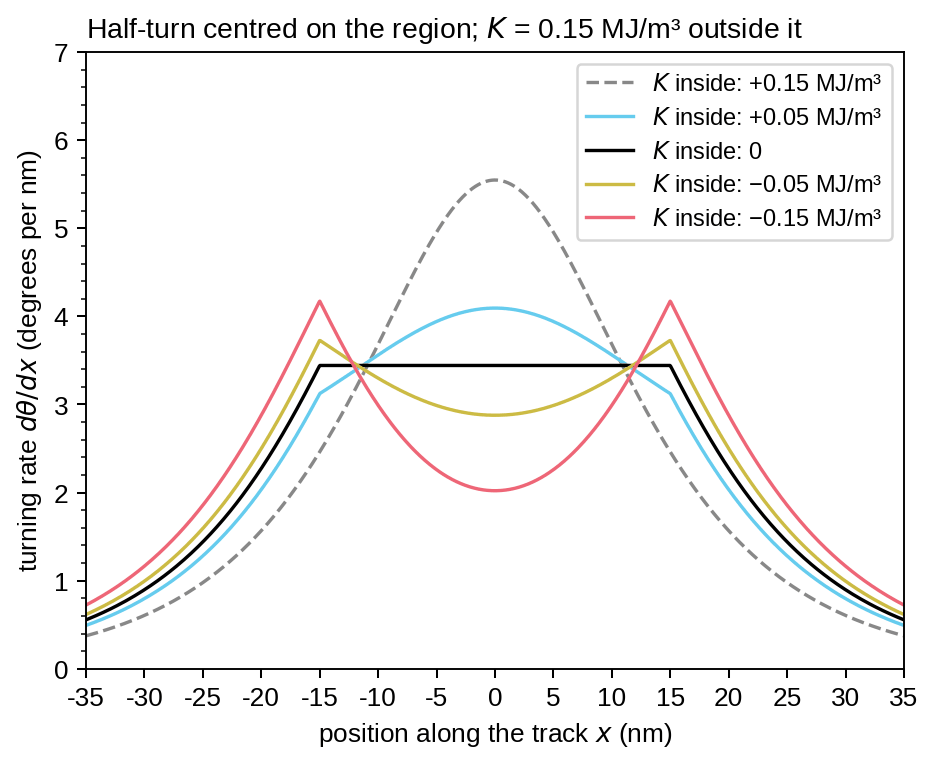

A magnetic track is magnetized up at its far left and down at its far right. In between, the magnetization turns through 180° in the plane containing the track and the film normal. The curves show how fast the angle $\theta$, measured from "up", changes with position $x$ in a one-dimensional model at equilibrium. Each curve has a different anisotropy constant $K$ in the region from −15 to 15 nm. Positive $K$ favours magnetization normal to the film, negative $K$ magnetization within it. The legend and title give every $K$, but the exchange stiffness $A$, the parameter that resists rapid turning, appears nowhere. It can be recovered from the shape of the black curve.

Equilibrium requires the exchange and anisotropy torques to balance at each point:

$$2A\,\frac{d^2\theta}{dx^2}=K(x)\sin 2\theta .$$

The left side contains the slope of the plotted curve. At an edge of the region $\theta$ is continuous while $K$ jumps, so the slope must jump too:

$$\frac{\text{slope just inside}}{\text{slope just outside}}=\frac{K_\text{inside}}{K_\text{outside}} .$$

Try this on the salmon curve at $x=-15$ nm. Compare the climb and the descent right beside the tip, then check their ratio, sign included, against the legend. The stiffness has cancelled, because it is the same on both sides. A kink therefore measures a ratio of anisotropies and says nothing about the size of $A$. For that we need a length or an angle.

The black curve supplies one. With $K=0$ inside, nothing there prefers any direction, and the turning rate is constant. The area under a turning-rate curve is an angle, so the plateau tells us how far the magnetization turns inside the region: height times 30 nm. The plateau lies between 3.4 and 3.5 degrees per nm. Taking 3.45 gives 103.5°. The remaining 76.5° is shared equally by the two flanks, so the magnetization reaches the left edge at $\theta_b\approx 38.3^\circ$.

In the flank, multiplying the balance by $d\theta/dx$ and integrating from deep in the domain, where both the turning rate and $\sin\theta$ vanish, gives

$$A\left(\frac{d\theta}{dx}\right)^2=K_\text{outside}\sin^2\theta .$$

Apply this at the edge, where the flank meets the plateau. In radians the rate is 0.0602 per nm, and

$$\sqrt{\frac{A}{K_\text{outside}}}=\frac{\sin 38.3^\circ}{0.0602\ \text{nm}^{-1}}\approx 10.3\ \text{nm}.$$

With $K_\text{outside}=0.15$ MJ/m³, this gives $A\approx 16$ pJ/m.

How firmly does the plateau fix this value? Repeating the calculation with 3.4 and 3.5 degrees per nm gives about 17 and 15 pJ/m. A 3% change in height has become a change of roughly 12% in $A$. The height enters twice: a higher plateau means faster turning at the edge, and it also leaves less angle for the flanks, which lowers $\sin\theta_b$. Both effects reduce the inferred stiffness.

The dashed curve offers a less sensitive gauge. There $K$ is the same everywhere, so the flank relation holds right through the centre, where $\sin\theta=1$. Hence

$$A=\frac{K_\text{outside}}{(\text{peak rate})^2},$$

with the rate in radians per unit length. Read the dashed maximum, convert it, and see where the result falls in the interval from 15 to 17 pJ/m. Here a 1% reading error costs only about 2% in $A$.

Applied to a measured profile, either route would return an effective stiffness: this model leaves out the long-range magnetic field of the track, which can also reshape the turn.